# Magnetic dead layer of an interdiffused Co/Ru interface

A magnetic dead layer is a thickness that stands for missing moment. This page derives it for a model Co/Ru interface in a reference stack and shows what happens when it is confused with the mixing width.

## Model and conventions

Cobalt fills $x<0$ and ruthenium fills $x>0$ before mixing. After mixing, the atomic fraction of Co is

$$c(x)=\tfrac12\,\mathrm{erfc}(x/w),$$

where $w$ is the mixing width. The atomic density is taken as uniform, and the interface as isolated from all others.

Let $M_s$ be the moment per volume of unmixed Co. The local moment per volume is

$$M(x)=M_s\,\frac{c-c_0}{1-c_0}\quad(c>c_0),\qquad M(x)=0\quad(c\le c_0),$$

with a threshold $0<c_0<1$. The position $x_0$ where the moment vanishes follows from $\mathrm{erfc}(x_0/w)=2c_0$.

The dead-layer thickness $t_d$ is the thickness of unmixed Co that carries the missing moment per area.

The model parameters are assumed: $w=$ 0.5 nm, $c_0=$ 0.3 and a nominal Co thickness $t=$ 2 nm. The other face of the Co film is taken as sharp and free of loss.

## Wrong attempt (do not use)

> **This argument is wrong, and so is its result.**
>
> 1. Mixing with Ru lowers the moment of Co.
> 2. The mixed zone has the width $w$.
> 3. The mixed zone therefore counts as a layer of thickness $w$ with $M=0$, and the missing moment per area is $M_s w$.
> 4. Hence $t_d=w=$ 0.5 nm, and the film keeps the moment of 1.50 nm of unmixed Co.

## The symptom

Let $c_0\to0$. The local moment becomes $M=M_s c$, so each Co atom keeps its full moment wherever it sits. Mixing moves Co atoms but removes none, because $1-c(x)=c(-x)$ gives

$$\int_{-\infty}^{0}(1-c)\,dx=\int_0^\infty c\,dx .$$

The moment lost on the Co side reappears on the Ru side, and $t_d$ must vanish. The wrong result still gives $t_d=w$. It does not contain $c_0$ at all, so it cannot respond to this limit.

## The faulty line

Line 3 is at fault. It replaces a gradual loss of moment by a complete loss over the distance $w$. It also leaves out the moment of Co that has moved past $x=0$. The width $w$ describes where the composition changes; $t_d$ is an integral over the missing moment.

## Mended derivation

Start from the definition, with $\Theta$ the unit step function:

$$M_s t_d=\int_{-\infty}^{\infty}\left[M_s\,\Theta(-x)-M(x)\right]dx .$$

The moment ends at $x_0$, while the unmixed film ends at $0$. Measuring the deficit up to $x_0$ and correcting for the shifted end gives, for either sign of $x_0$,

$$t_d=\int_{-\infty}^{x_0}\left(1-\frac{M}{M_s}\right)dx-x_0
=\frac{1}{1-c_0}\int_{-\infty}^{x_0}(1-c)\,dx-x_0 .$$

Now use $1-c=\tfrac12\mathrm{erfc}(-x/w)$ and define

$$F(u)=\tfrac12\left[u\,\mathrm{erfc}(-u)+\frac{e^{-u^2}}{\sqrt\pi}\right].$$

Since $F'(u)=\tfrac12\mathrm{erfc}(-u)$ and $F\to0$ for $u\to-\infty$, the integral equals $wF(x_0/w)$. The threshold condition gives $\mathrm{erfc}(-x_0/w)=2(1-c_0)$, so

$$wF(x_0/w)=x_0(1-c_0)+\frac{w}{2\sqrt\pi}\,e^{-x_0^2/w^2}.$$

After division by $1-c_0$ the terms in $x_0$ cancel:

$$\boxed{t_d=\frac{w\,e^{-x_0^2/w^2}}{2\sqrt\pi\,(1-c_0)}},\qquad \mathrm{erfc}(x_0/w)=2c_0 .$$

For $c_0\to0$, $x_0/w\to\infty$ and $t_d\to0$, as the symptom demands.

The derivative at fixed $w$ is

$$\frac{dt_d}{dc_0}=\frac{wF(x_0/w)}{(1-c_0)^2}>0 ,$$

so $t_d$ rises steadily with the threshold. It equals $w$ at the single value $c_0=$ 0.805, which is not the threshold assumed here.

The plot below shows $t_d$ against $c_0$ at fixed $w=$ 0.5 nm, with the wrong result $t_d=w$ as a horizontal line. The mended curve falls to zero for $c_0\to0$, while the wrong result stays at $w$. At the assumed threshold $c_0=$ 0.3 the curve lies well below the line, and it crosses the line only at $c_0=$ 0.805.

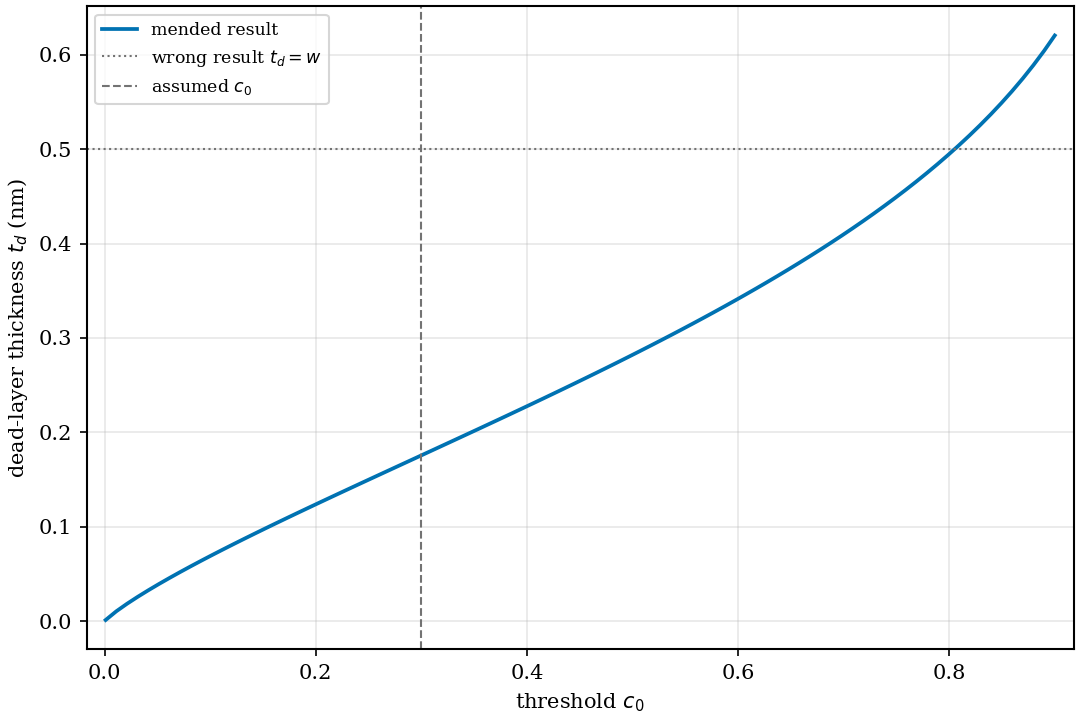

The lower limit $-\infty$ stands for the far face of the film at $-t$. For the assumed parameters this changes $t_d$ by a fraction of 4 × 10⁻⁹.

## Size of the error

For the model Co/Ru interface, $x_0=$ 0.185 nm.

| Quantity | Wrong | Mended |
|---|---|---|
| Dead layer (nm) | 0.5 | 0.176 |
| Remaining Co equivalent (nm) | 1.50 | 1.82 |

The slip overstates the dead layer by a factor of 2.85, or 0.324 nm. It understates the moment of the Co film by 17.8 %.

The error carries over to the stack design. Suppose the film is thickened to restore the moment of $t$ of unmixed Co. The required addition is $t_d$. Adding $w$ instead leaves an excess moment per area of $M_s(w-t_d)$, which is 16.2 % of the target.